# Retrapping current of a MgB₂/MgO/MgB₂ junction: a wrong estimate and its repair

**My first attempt below is wrong.** It uses the weak-damping formula at a McCumber parameter $\beta_c$ near 1 and arrives at a retrapping current above the critical current.

## Model and conventions

I treat the sandwich as a noise-free point junction with a sinusoidal current–phase relation, a linear parallel resistance $R$ and a capacitance $C$, biased by a constant current $I>0$:

$$C\frac{dV}{dt}+\frac{V}{R}+I_c\sin\varphi=I,\qquad V=\frac{\Phi_0}{2\pi}\frac{d\varphi}{dt},\qquad \Phi_0=\frac{h}{2e}.$$

I assume an area of 10 µm², a barrier thickness of 2 nm, $I_c$ = 200 µA and $R$ = 2 Ω, any shunt included. I also assume that the barrier has the static dielectric constant of bulk MgO, 9.8 (compiled value, Hong 2013), which gives the parallel-plate capacitance $C$ = 0.434 pF. The MgB₂ electrodes enter through the assumed $I_c$ and $R$, so the results belong to this model junction.

I define

$$\omega_p=\sqrt{\frac{2\pi I_c}{\Phi_0C}},\qquad \beta_c=Q^2=\frac{2\pi I_cR^2C}{\Phi_0},\qquad \alpha=\frac1Q,\qquad i=\frac{I}{I_c}.$$

Here $\beta_c$ = 1.05 and $\alpha$ = 0.974. With $\tau=\omega_pt$, the speed $v=d\varphi/d\tau$ and a prime for $d/d\varphi$, the equation of motion becomes

$$vv'+\alpha v+\sin\varphi=i.\tag{1}$$

A running state is a $2\pi$-periodic solution $v(\varphi)>0$. The retrapping current $I_r=i_rI_c$ is the lower limit of the biases at which one exists. Integrating (1) over a period gives

$$2\pi i=\alpha\int_{-\pi}^{\pi}v\,d\varphi.\tag{2}$$

In units of $\Phi_0I_c/2\pi$, the left side is the energy $I\Phi_0$ gained per period and the right side is the loss in $R$.

## The attempt (wrong)

At retrapping the phase barely clears each potential maximum. I therefore take for its orbit the separatrix of the undamped, unbiased junction,

$$v\approx v_0=2\cos(\varphi/2),\qquad -\pi\le\varphi\le\pi.\tag{3}$$

Its integral is 8, so (2) gives

$$I_r=\frac{4\alpha}{\pi}I_c=\frac{4I_c}{\pi\sqrt{\beta_c}}.\tag{4}$$

Inserting my $\beta_c$, I get **$I_r$ = 248 µA, or 1.24 times $I_c$ (wrong).**

## The symptom

Above $I_c$ there is no static solution, because $\sin\varphi\le1$. My result says that below 248 µA there is no running state either, which leaves a range of bias with neither state.

Equation (1) rules this out. For $v>(i+1)/\alpha$ it gives $v'<0$, so sufficiently fast orbits lose speed over a period. If some orbit gains speed over a period, continuity then supplies a periodic one between the two. For $i>1$ an orbit starting from rest does gain speed, since $dv/d\tau=i-\sin\varphi>0$ at $v=0$ keeps it from stopping again. A running state thus exists for every $i>1$, and

$$I_r\le I_c.$$

Formula (4) violates this inequality for all $\beta_c<16/\pi^2$ = 1.62.

## The faulty line

The balance (2) holds at any damping. The fault is line (3), which I used without the condition $\alpha\ll1$. The curve $v_0$ solves $v_0v_0'+\sin\varphi=0$, so inserting it in (1) with $i=4\alpha/\pi$ leaves the remainder

$$\alpha v_0-i=\alpha\left[2\cos(\varphi/2)-\frac4\pi\right].$$

At $\varphi=\pm\pi$ its magnitude is 1.24 for my junction. The terms I dropped exceed the amplitude, 1, of the Josephson term that I kept.

## The mended derivation

I keep bias and damping in the orbit and bound $i_r$ from both sides. For $0<i<1$ I write $i=\sin\theta$ with $0<\theta<\pi/2$. Neighbouring saddles, the maxima of the tilted potential, lie at $\varphi=-\pi-\theta$ and $\pi-\theta$. Between them I put $\varphi=2u-\pi-\theta$ with $0\le u\le\pi$, and (1) becomes

$$vv'+\alpha v=f,\qquad f=i-\sin\varphi=2\sin u\,\cos(u-\theta).\tag{5}$$

The force $f$ is positive up to $u=\pi/2+\theta$ and negative beyond.

### Upper bound

Suppose no running state exists at this bias. The orbit leaving the first saddle must then come to rest at some $u_1\le\pi$, for otherwise it would gain speed over a period. It cannot stop where $f>0$, so $f\le0$ between $u_1$ and $\pi$.

I multiply (5) by a weight $g>0$ with $g'>0$, integrate by parts up to the stopping point and complete the square in $v$:

$$\int fg\,d\varphi=\int\left(\alpha gv-\tfrac12g'v^2\right)d\varphi\le\frac{\alpha^2}{2}\int\frac{g^2}{g'}\,d\varphi.$$

Extending the first and last integrals to $u=\pi$ preserves the inequality. I choose $g=\tan^\alpha(u/2)$, for which $g'=\alpha g/(2\sin u)$. For $0<\alpha<2$ the boundary term $gv^2/2$ vanishes even if $u_1=\pi$, because $v$ goes to zero linearly at a saddle. The inequality now reads

$$2\int_0^\pi g\sin u\,\cos(u-\theta)\,du\le\alpha K,\qquad K=\int_0^\pi g\sin u\,du.$$

The substitution $s=\sin^2(u/2)$ turns the integrals into Euler beta functions:

$$K=\frac{\pi\alpha}{\sin(\pi\alpha/2)},\qquad \int_0^\pi g\sin u\cos u\,du=-\frac{\alpha K}{2},\qquad \int_0^\pi g\sin^2u\,du=\frac{\pi(1-\alpha^2)}{2\cos(\pi\alpha/2)}.$$

Using $\sin\theta/(1+\cos\theta)=\tan(\theta/2)$, I find that the absence of a running state requires

$$\tan\frac\theta2\le T,\qquad T=\frac{\alpha^2\cot(\pi\alpha/2)}{1-\alpha^2},$$

with the limiting value $T=\pi/4$ at $\alpha=1$. When $T<1$, a running state therefore exists at every bias above $i_+$, where

$$i_r\le i_+=\frac{2T}{1+T^2}<1.\tag{6}$$

My junction has $T$ = 0.755 and $i_+$ = 0.962.

### Lower bound

I fix a trial bias $i_-=\sin\theta_-$, define $u$ with $\theta_-$, and take a trial curve $U=2w(u)\sin u$ with $w>0$. Differentiation gives

$$UU'+\alpha U+\sin\varphi-i_-=2\rho(u)\sin u,$$

$$\rho=w\left(\frac{dw}{du}\sin u+w\cos u+\alpha\right)-\cos(u-\theta_-).$$

Suppose $\rho>0$ throughout and a running state exists at some $i\le i_-$. Wherever it meets $U$ it has $v'<U'$, so once below $U$ it stays below and is forced to zero by $u=\pi$. Hence $v\ge U$ over the whole period, and

$$2\pi i=\alpha\int v\,d\varphi\ge\alpha\int U\,d\varphi>2\pi i_-.$$

This contradicts $i\le i_-$, so a positive $\rho$ proves $i_r\ge i_-$.

I choose $i_-=17/18$ and $w=\tfrac45+\tfrac14(u-\pi/2)$. At my value of $\alpha$, $\rho$ is positive on $0\le u\le\pi$, with a minimum of 0.0027 at $u$ = 2.6. Thus $i_r$ is at least 0.944.

### Where formula (4) belongs

For small $\alpha$, (6) expands to

$$i_+=\frac{4\alpha}{\pi}\left[1-\left(\frac{\pi^2}{12}+\frac{4}{\pi^2}-1\right)\alpha^2+O(\alpha^4)\right].$$

For a matching lower bound I use the energy $E=v^2/2-\cos\varphi$, which obeys $E'=i-\alpha v$. In a running state the gain and the loss per period are each $2\pi i$, so $E$ stays within $2\pi i$ of its value at $\varphi=\pi$, which exceeds 1. It follows that $v^2>v_0^2-4\pi i$ and $v\ge v_0-2\sqrt{\pi i}$. Then (2) gives

$$i_r\ge\frac{4\alpha}{\pi}-2\alpha\sqrt{\pi i_r}.$$

Since $i_r\le i_+$, the last term is at most of order $\alpha^{3/2}$, and the two bounds agree to leading order:

$$I_r\simeq\frac{4I_c}{\pi\sqrt{\beta_c}}=\frac4\pi\frac{I_c}{Q},\qquad \beta_c\gg1.$$

Raising $i$ raises $v'$, so a running state persists at every bias above $I_r$. It attracts neighbouring orbits, because two solutions of (1) obey $(v_1^2-v_2^2)'=-2\alpha(v_1-v_2)$. Between $I_r$ and $I_c$ it coexists with the stable static state $\varphi=\theta$, and the current–voltage curve is hysteretic there.

Formula (4) rises through $I_r=I_c$ as $\beta_c$ falls below 1.62, while the upper bound $i_+$ of (6) bends over and stays under that line. The plot shows both as $I_r/I_c$ against $\beta_c$, the only parameter they depend on, and they merge at large $\beta_c$, where the damping is weak. At my junction's $\beta_c$ = 1.05, the true value lies between the point marking the lower bound, 0.944, and the curve $i_+$ at 0.962, far below formula (4).

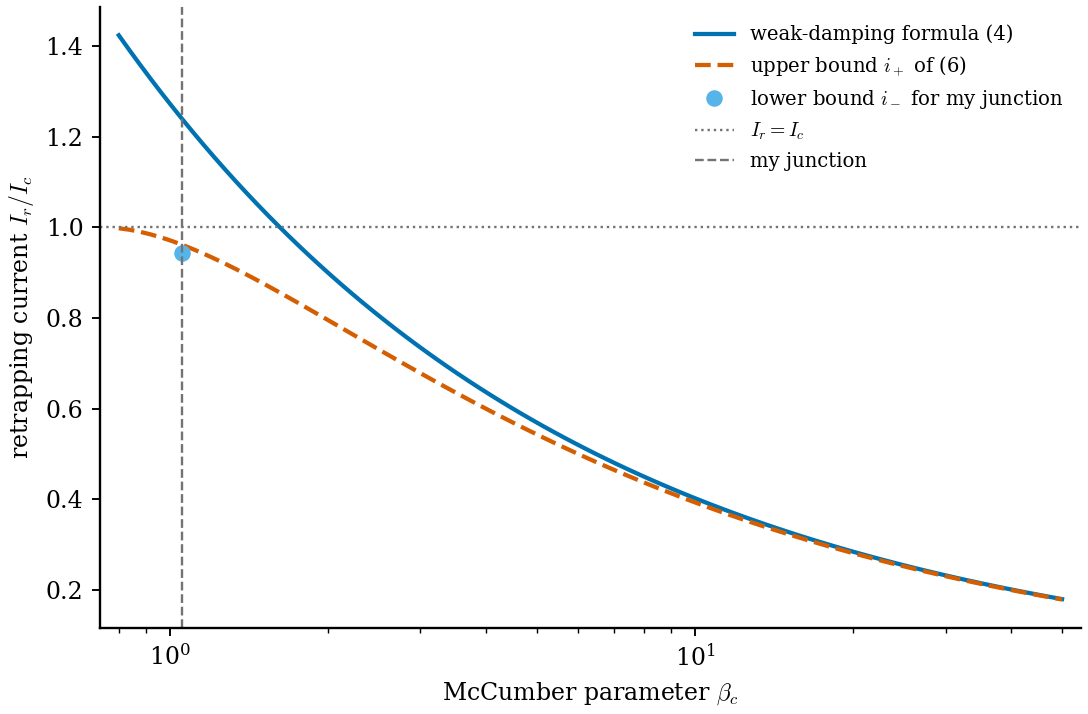

## Size of the error

For the model junction at $\beta_c$ = 1.05, I obtain:

| Quantity | Formula (4), wrong here | Mended bounds |
|---|---|---|
| $I_r/I_c$ | 1.240 | 0.944 to 0.962 |
| $I_r$ in µA | 248.0 | 188.9 to 192.4 |
| $I_c-I_r$ in µA | -48.0 | 7.6 to 11.1 |

My first answer was too high by between 55.6 and 59.1 µA, that is, by 29 to 31 % of the model's retrapping current, and it gave the hysteresis width the wrong sign. Capping (4) at $I_c$ would also be wrong, since it would erase a hysteresis loop at least 7.6 µA wide.